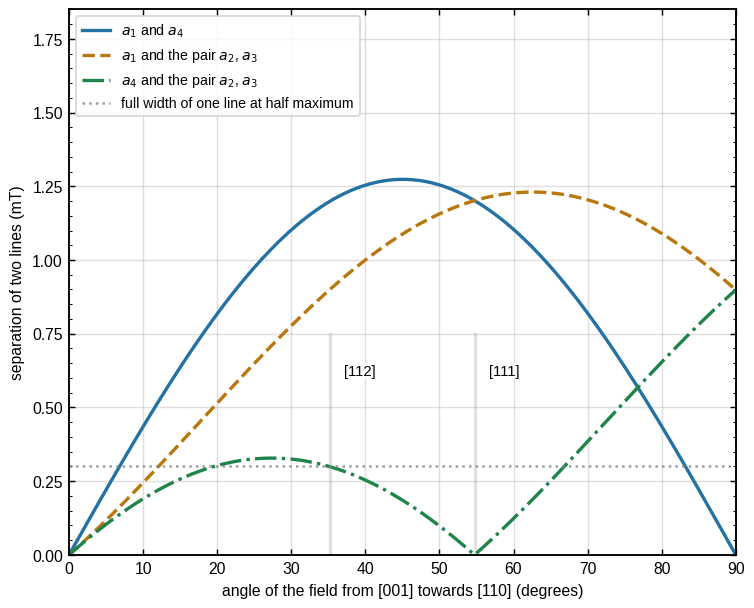

In the early 1960s, Watkins and Corbett squeezed silicon crystals and used spin resonance to see which defect orientations gained population. Such an experiment needs a field direction that keeps the orientations apart in the spectrum.

Take a static, trigonal spin-1/2 defect with its axis along any of the four ⟨111⟩ directions, $a_1$ to $a_4$. The curves are calculated at 9.5 GHz for illustrative values $g_\parallel = 2.001$ and $g_\perp = 2.009$, close to those of a silicon dangling bond, with hyperfine structure left out. In this plane of rotation $a_2$ and $a_3$ always coincide, so at best there are three lines. Before stress is applied, the pair's line has twice the weight of each of the others.

The setting is decided by the smallest of the three separations, so follow the lowest curve at each angle. Up to [111] it is the green one, whose hump barely clears the dotted linewidth. The convenient direction [112] sits practically on that line, with nothing in reserve. Beyond [111] green climbs again until it meets falling blue. **Set the goniometer to the angle of that crossing.** The smallest separation there is about 0.57 mT, the best this plane offers. The three lines are equally spaced: from low field to high, the pair, $a_4$ and $a_1$, with unstressed weights 2:1:1.

The choice also buys freedom in frequency. Separations scale with the microwave frequency, so if the linewidth stays at 0.30 mT, the closest lines remain one full width apart down to

$$9.5\ \text{GHz}\times\frac{0.30}{0.57}\approx 5.0\ \text{GHz}.$$

At [112] the same criterion already demands the full 9.5 GHz.

Angular error within the plane is forgiven too: both curves stay above the dotted line from roughly 67° to 83°. A tilt out of the plane is different, since it begins to split the $a_2$, $a_3$ pair.

If the purpose is instead to measure the $g$ values, choose [111]. Green vanishes there, three orientations merge, and the line left alone gives $g_\parallel$ directly.